# Logical masking in a NAND tree

A side input is *noncontrolling* if it lets a gate's output follow changes at the other input. For a two-input NAND this value is 1. On a fan-out-free path with independent side inputs, a transient passes with probability

$$P_n=\prod_{k=1}^{n}\Pr(s_k\ \text{noncontrolling}).$$

**Premises.** The transient inverts one primary input fully and lasts long enough for every gate to respond. Side inputs stay steady meanwhile, and their probabilities do not depend on the strike. All primary inputs are independent. "Passes" means that the final output is inverted.

## Smallest model: three gates

Take a two-level tree with struck input $x$ and other inputs $a,b,d$, each equal to 1 with probability $q$, where $0<q<1$. Since NAND$(u,s)=1-us$ for values 0 and 1,

$$y=1-(1-xa)(1-bd),\qquad y(x{=}1)-y(x{=}0)=a(1-bd).$$

The transient passes when $a=1$ and $b,d$ are not both 1. Three of the eight side states qualify. The last column uses $q=p=(\sqrt5-1)/2=$ 0.6180.

| $a,b,d$ | Probability | Value at $q=p$ |
|---|---|---|
| 1, 0, 0 | $q(1-q)^2$ | 0.09017 |
| 1, 0, 1 | $q^2(1-q)$ | 0.1459 |
| 1, 1, 0 | $q^2(1-q)$ | 0.1459 |
| Sum | $q(1-q^2)$ | 0.3820 |

**Comparison with the product.** The path has two gates. Their side inputs are $a$, which is 1 with probability $q$, and NAND$(b,d)$, which is 1 with probability $1-q^2$. The product is $q(1-q^2)$, equal to the sum over states.

**Why the golden ratio matters.** The product becomes the power $q^2$ when $1-q^2=q$. The one root between 0 and 1 is $q=p$. At $q=$ 0.5, the passing probability is 0.375, whereas $q^2$ would give 0.250.

The plot below compares the three-gate passing probability $q(1-q^2)$ with the power $q^2$ as the one-probability $q$ of the primary inputs $a,b,d$ varies. Between 0 and 1 the curves cross only at $q=p$. For smaller $q$ the tree passes more transients than $q^2$ would give, and for larger $q$ it passes fewer.

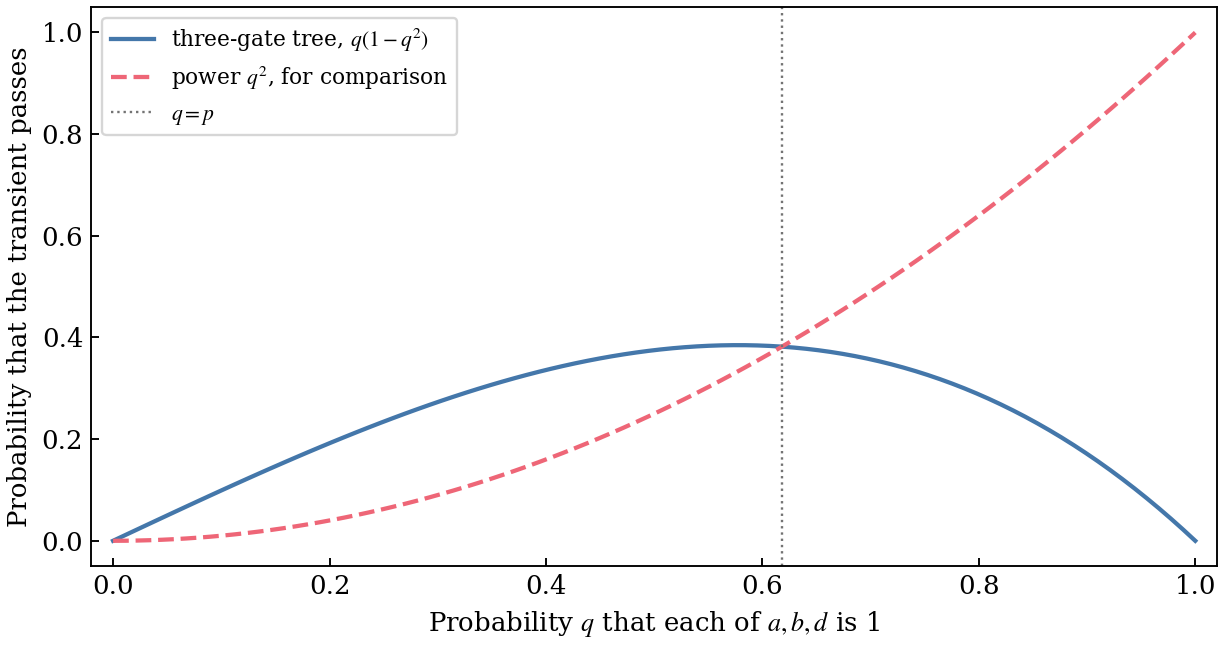

## From two levels to eight

Let $u_k$ be the path signal after gate $k$, and let $\Delta u_k$ be its change when the struck input is inverted. No side input depends on the struck node, so

$$u_k=1-u_{k-1}s_k\quad\Rightarrow\quad \Delta u_k=-s_k\,\Delta u_{k-1},\qquad |\Delta u_n|=\prod_{k=1}^{n}s_k.$$

The side inputs come from subtrees with no shared primary inputs, so they are independent. Averaging the product therefore gives $P_n=\prod_k\Pr(s_k=1)$.

Let $r_j$ be the one-probability of a node $j$ levels above the primary inputs. The two inputs of each gate are independent, hence

$$r_{j+1}=1-r_j^2,\qquad r_0=p\ \Rightarrow\ r_j=p\ \text{for every } j.$$

Each gate on the path contributes one factor $p$, so $P_n=p^n$. For eight levels, repeated use of $p^2=1-p$ gives

$$p^4=2-3p,\qquad P_8=p^8=13-21p.$$

Numerically, $P_8=$ 0.02129: the tree passes 2.13 % of such transients and logically masks 97.9 %.

## Check by following pairs

Write each path node as a pair (undisturbed value, disturbed value). A side input of 0 sends every pair to (1,1). A side input of 1 inverts both entries. Start from (0,1) with probability $1-p$ and (1,0) with probability $p$. After eight gates, the total probability of the two unequal pairs is 0.02129, in agreement with $p^8$.